# Mean diffusive rinse time of a feature with varying cross-section

**Student:** A straight hole of depth $H$ empties by diffusion on the time scale $H^2/D$, and its width drops out. If the width doesn't matter, why should a taper change the rinse time?

**Lecturer:** A factor common to all cross-sections drops out, but their ratios remain. To see how they enter, let $z$ run from the closed bottom, $z=0$, to the mouth, $z=H$. Let the cross-sectional area $A(z)$ be smooth and positive on this whole interval. The volume below height $z$ and the total volume are

$$U(z)=\int_0^z A(\zeta)\,d\zeta,\qquad V=U(H).$$

A prime will denote the derivative of a function of one variable, so $U'=A$ and $U(0)=0$. We take five premises.

1. The feature is filled with liquid at rest. The solute is dilute and obeys Fick's law with a constant diffusion coefficient $D$.
2. The side wall and the bottom do not pass, bind or release solute.
3. From time $t=0$ on, the rinse holds the concentration in the plane of the mouth at zero.
4. At $t=0$ the concentration has the same value $c_0$ throughout the feature.
5. The feature is slender, meaning that we treat the concentration as uniform over each cross-section: $c=c(z,t)$.

**Student:** I object to the fifth. At an impermeable wall the gradient must be parallel to the wall. A function of $z$ and $t$ has its gradient along the axis. On a sloping wall those conditions conflict.

**Lecturer:** Point by point they do. Premise 5 defines a one-dimensional model that keeps the solute balance of each slice. We will solve that model first. Then, for the tapered hole, we will drop premise 5 and bound the change in the answer.

## The balance of a slice

**Lecturer:** By Fick's law, the amount of solute passing upward through the section at $z$ per unit time is

$$q(z,t)=-DA(z)\,\frac{\partial c}{\partial z}.$$

The slice between $z$ and $z+dz$ holds the amount $cA\,dz$. By premise 2 nothing passes through its side, so this amount changes at the rate $q(z,t)-q(z+dz,t)$. Dividing by $dz$ gives

$$A\,\frac{\partial c}{\partial t}=\frac{\partial}{\partial z}\left(DA\,\frac{\partial c}{\partial z}\right).\tag{1}$$

Premises 2, 3 and 4 supply, in that order, the conditions

$$\frac{\partial c}{\partial z}(0,t)=0,\qquad c(H,t)=0,\qquad c(z,0)=c_0.\tag{2}$$

## The mean escape time

**Student:** Molecules near the mouth leave early and others leave late. Which of those times are you calling the rinse time?

**Lecturer:** Their mean. The fraction of the solute still inside at time $t$ is

$$S(t)=\frac{1}{c_0V}\int_0^H A(z)\,c(z,t)\,dz.$$

By premise 3 a molecule that reaches the mouth is removed. The fraction that escapes between $t$ and $t+dt$ is therefore $-S'(t)\,dt$, and the mean escape time is

$$T=-\int_0^\infty t\,S'(t)\,dt=-\Big[tS\Big]_0^\infty+\int_0^\infty S\,dt=\int_0^\infty S\,dt.\tag{3}$$

**Student:** You threw away $tS$ at infinity. A slow tail would spoil that.

**Lecturer:** Then we must exclude a slow tail. Inserting $c=\psi(z)e^{-kt}$ in (1) gives $-(DA\psi')'=kA\psi$, with $\psi'(0)=0$ and $\psi(H)=0$. Since $A$ is smooth and positive, this is a regular Sturm–Liouville problem: its eigenfunctions are complete, and its eigenvalues are discrete and have a smallest member. Multiply by $\psi$ and integrate by parts. The boundary terms vanish, leaving

$$k\int_0^H A\psi^2\,dz=\int_0^H DA\,(\psi')^2\,dz.$$

Thus $k\ge0$. The value $k=0$ would require a constant $\psi$, which would be zero because $\psi(H)=0$. So the smallest eigenvalue is positive, $c$ and $S$ decay exponentially, and $tS\to0$.

## Integrating over time first

**Student:** Now it looks as if I need every eigenfunction for every shape of hole.

**Lecturer:** Equation (3) asks for a time integral, so we can take that integral before solving anything. Define

$$\theta(z)=\frac{1}{c_0}\int_0^\infty c(z,t)\,dt,$$

which has the dimension of time and is finite by the decay just shown. Exchanging the two integrations in (3) gives

$$T=\frac1V\int_0^H A\,\theta\,dz.\tag{4}$$

Now integrate (1) over all time and divide by $c_0$. The concentration falls from $c_0$ to zero, so the left side becomes $-A$. With the boundary conditions in (2),

$$(DA\,\theta')'=-A,\qquad \theta'(0)=0,\qquad \theta(H)=0.$$

Integrate from the bottom to $z$. The term at the bottom vanishes and the integral of $A$ is $U$, so

$$-DA\,\theta'=U(z).\tag{5}$$

Multiplied by $c_0$, this says that the time integral of $q$ at height $z$ equals $c_0U(z)$, the amount that started below that height.

**Student:** But a molecule that starts above $z$ can wander down and come back up through the section. Have you missed it?

**Lecturer:** No, because $q$ is a net current. A molecule that starts above $z$ and ends outside contributes no net passage, and one that starts below contributes one. Now put $A=U'$ in (4) and integrate by parts:

$$T=\frac1V\Big[U\theta\Big]_0^H-\frac1V\int_0^H U\,\theta'\,dz.$$

The bracket vanishes at the bottom because $U(0)=0$, and at the mouth because $\theta(H)=0$. Substituting $\theta'$ from (5) gives the result under premises 1 to 5:

$$\boxed{\,T=\frac{1}{U(H)}\int_0^H\frac{U(z)^2}{D\,A(z)}\,dz\,}\tag{6}$$

**Student:** The solute below a slice passes through it once, net. Why does $U$ appear twice?

**Lecturer:** The slice has the diffusive resistance $dz/(DA)$. By (5), driving the amount $c_0U$ through it requires a step $U\,dz/(DA)$ in $\theta$. That is the first factor. The step raises $\theta$ in all the liquid below the slice, which is the fraction $U/V$ of the volume averaged in (4). That is the second. A given resistance therefore counts more the nearer it lies to the mouth.

Also, multiplying $A$ by a constant multiplies both $U^2/A$ and $U(H)$ by that constant. It cancels in (6), which is why the width of a straight hole drops out.

## The uniform feature

**Lecturer:** For constant $A$ we have $U=Az$, and

$$T=\frac{1}{AH}\int_0^H\frac{A^2z^2}{DA}\,dz=\frac{H^2}{3D}.\tag{7}$$

**Student:** I want to see that come out of the time-dependent solution too.

**Lecturer:** The eigenfunctions are $\cos(m\pi z/2H)$ with $m$ odd, and their rates are $k_m=m^2\pi^2D/(4H^2)$. Expanding the uniform initial state and averaging over depth gives

$$S(t)=\sum_{m\ \mathrm{odd}}\frac{8}{m^2\pi^2}\,e^{-k_mt}.$$

Integrate term by term and use $\sum_{m\ \mathrm{odd}}m^{-4}=\pi^4/96$:

$$T=\frac{32H^2}{\pi^4D}\sum_{m\ \mathrm{odd}}\frac1{m^4}=\frac{H^2}{3D},$$

in agreement with (7).

## The linearly tapered contact hole

**Lecturer:** Take a circular hole with bottom radius $a$ and mouth radius $b$. Its radius is $r(z)=a+sz$, with wall slope $s=(b-a)/H$. For $s\ne0$,

$$A=\pi r^2,\qquad U=\frac{\pi(r^3-a^3)}{3s},\qquad V=\frac{\pi(b^3-a^3)}{3s}.$$

With $dz=dr/s$, equation (6) becomes

$$T=\frac{1}{3Ds^2(b^3-a^3)}\int_a^b\left(r^4-2a^3r+\frac{a^6}{r^2}\right)dr.$$

In terms of the ratio $\lambda=a/b$, the integral is

$$\frac{b^5}{5}-a^3b^2+\frac{9a^5}{5}-\frac{a^6}{b}=\frac{b^5}{5}\left(1-5\lambda^3+9\lambda^5-5\lambda^6\right),$$

and the geometric factor in the denominator is

$$s^2(b^3-a^3)=\frac{b^5}{H^2}(1-\lambda)^3(1+\lambda+\lambda^2).$$

**Student:** That denominator vanishes at $\lambda=1$. Your formula seems to blow up for the straight hole.

**Lecturer:** The numerator has the same triple zero:

$$1-5\lambda^3+9\lambda^5-5\lambda^6=(1-\lambda)^3(1+3\lambda+6\lambda^2+5\lambda^3).$$

Cancelling it leaves

$$T=\frac{H^2}{15D}\,g(\lambda),\qquad g(\lambda)=\frac{1+3\lambda+6\lambda^2+5\lambda^3}{1+\lambda+\lambda^2}.\tag{8}$$

Since $g(1)=5$, the straight hole gives (7) again. As the bottom shrinks to a point, $g\to1$ and $T\to H^2/(15D)$, one fifth of the value for the straight hole.

**Student:** So narrowing the bottom speeds up the rinse? At a fixed mouth radius it raises the resistance of every slice below the mouth.

**Lecturer:** It also removes liquid from the deep part, so less solute has to pass through those slices. The derivative settles which effect wins:

$$g'(\lambda)=\frac{2+10\lambda+18\lambda^2+10\lambda^3+5\lambda^4}{(1+\lambda+\lambda^2)^2}>0.$$

At fixed $H$ and $D$, a hole that narrows downward therefore has a shorter mean escape time than a straight one. A hole that widens downward, $\lambda>1$, has a longer one.

## Dropping the slender premise

**Student:** You still owe me the sloping wall.

**Lecturer:** Keep premises 1 to 4 and let $\Theta$ be the time integral of the three-dimensional concentration, divided by $c_0$. Integrating the diffusion equation over time, as before, gives $-D\nabla^2\Theta=1$. Here $\Theta$ vanishes on the mouth and has zero normal derivative on the wall and bottom. The mean escape time $T_3$ of this problem is the volume average of $\Theta$.

For a smooth function $\varphi$ that vanishes on the mouth, multiply the equation by $\varphi$ and apply the divergence theorem. All surface terms vanish, so

$$D\int\nabla\varphi\cdot\nabla\Theta\,d^3x=\int\varphi\,d^3x.$$

Choosing $\varphi=\Theta$ gives $D\int|\nabla\Theta|^2d^3x=VT_3$. Choosing $\varphi=\theta$ and using (4) gives $D\int\nabla\theta\cdot\nabla\Theta\,d^3x=VT$. Finally, (5) and (6) give $D\int|\nabla\theta|^2d^3x=VT$. Hence

$$0\le D\int|\nabla\Theta-\nabla\theta|^2\,d^3x=VT_3-2VT+VT=V(T_3-T).$$

**Student:** Then your formula is a lower bound. The hole might still take much longer.

**Lecturer:** For an upper bound, let $\rho$ be the distance from the axis and define a vector field $\mathbf J$ with axial and radial components

$$J_z=\frac UA,\qquad J_\rho=\frac{s\rho}{r}\,\frac UA.$$

It vanishes on the bottom, where $U=0$. At $\rho=r$ the ratio $J_\rho/J_z$ equals $s$, so it is tangent to the wall. Because $A'/A=2s/r$, its divergence is

$$\nabla\cdot\mathbf J=\left(1-\frac{2sU}{rA}\right)+\frac{2sU}{rA}=1.$$

The field $\Theta\mathbf J$ has no flux through any part of the boundary, so the divergence theorem gives $\int\mathbf J\cdot\nabla\Theta\,d^3x=-\int\Theta\,d^3x=-VT_3$. Therefore

$$0\le\frac1D\int|\mathbf J+D\nabla\Theta|^2\,d^3x=\frac1D\int|\mathbf J|^2\,d^3x-VT_3.$$

The mean of $\rho^2/r^2$ over a circular section is $1/2$, so the integral of $|\mathbf J|^2$ over a section is $(1+s^2/2)\,U^2/A$. Integrating over $z$ with (6) and combining the two bounds gives

$$T\le T_3\le\left(1+\frac{s^2}{2}\right)T.\tag{9}$$

Under premises 1 to 4, the three-dimensional mean escape time of the tapered hole exceeds (8) by at most the fraction $s^2/2$. For this hole, the slender limit is the limit of small wall slope.

## A numerical illustration

**Lecturer:** Take a model contact hole of depth 1500 nm, with mouth radius 50 nm and bottom radius 30 nm. Assume a diffusion coefficient of 1.0 × 10⁻⁹ m²/s. Then $H^2/D$ is 2.25 ms, the ratio $\lambda$ is 0.60, and $g(\lambda)$ is 3.08. Equation (8) gives a mean escape time of **0.462 ms** for this model. A straight hole of the same depth takes 0.750 ms by (7), so the taper shortens the time by the factor 0.616.

**Student:** Couldn't I have got that from the total volume and the total resistance, without weighting each slice?

**Lecturer:** Exchange the two radii. The volume, $\pi H(a^2+ab+b^2)/3$, stays the same, and so does the total resistance, $\int_0^H dz/(DA)=H/(\pi Dab)$. Yet $\lambda$ becomes 1.67 and (8) gives 1.26 ms, which is 2.73 times as long. Those two totals therefore do not determine $T$.

The mean escape time rises steadily as the bottom widens relative to the mouth, starting from 0.150 ms for a pointed bottom and crossing the straight-hole value of 0.750 ms at $\lambda=1$. The curve is (8) with $H$ held at 1500 nm and $D$ at 1.0 × 10⁻⁹ m²/s. The original hole, at $\lambda$ = 0.60, and the hole with its radii exchanged, at $\lambda$ = 1.67, fall on opposite sides of that crossing, although they have the same volume and total resistance.

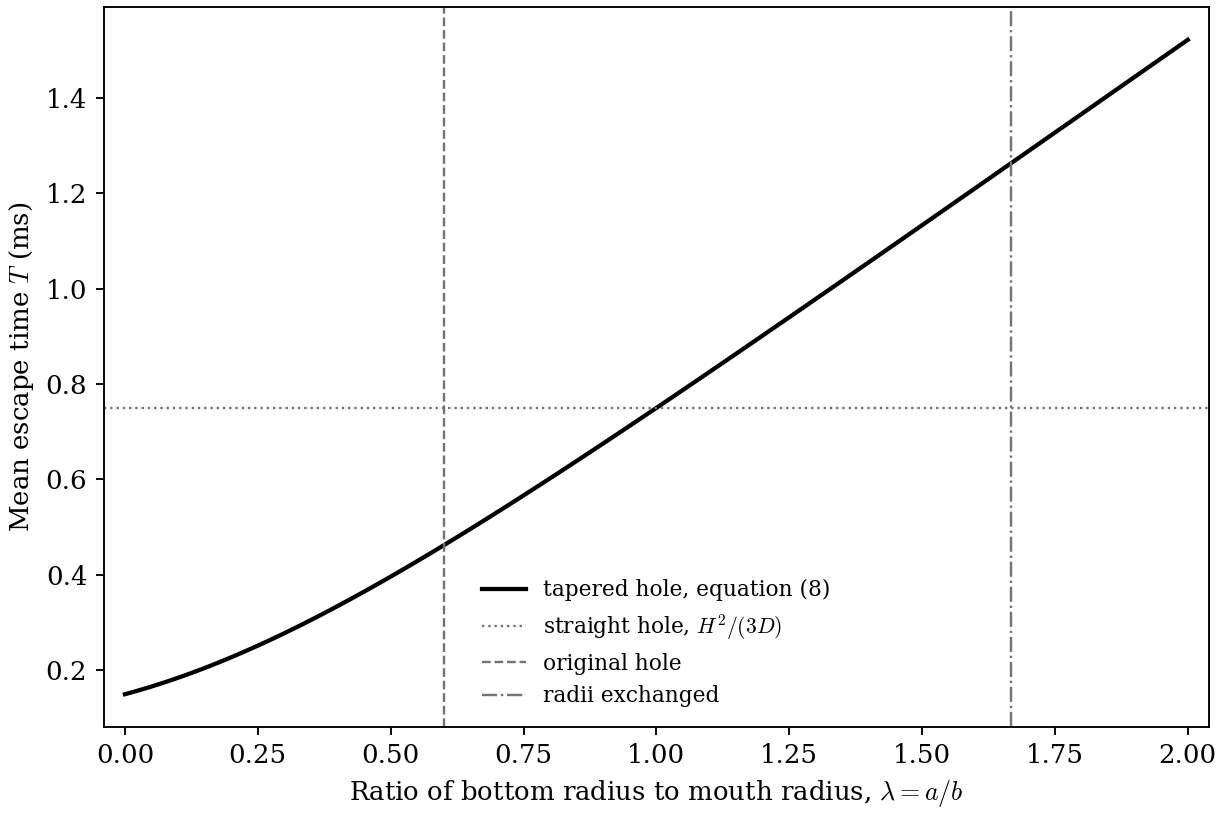

**Student:** And how much does premise 5 cost for the original hole?

**Lecturer:** Its wall slope is 0.0133, so $s^2/2$ is 8.9 × 10⁻⁵. By (9), the three-dimensional mean escape time lies above the value of 0.462 ms by no more than 41.1 ns.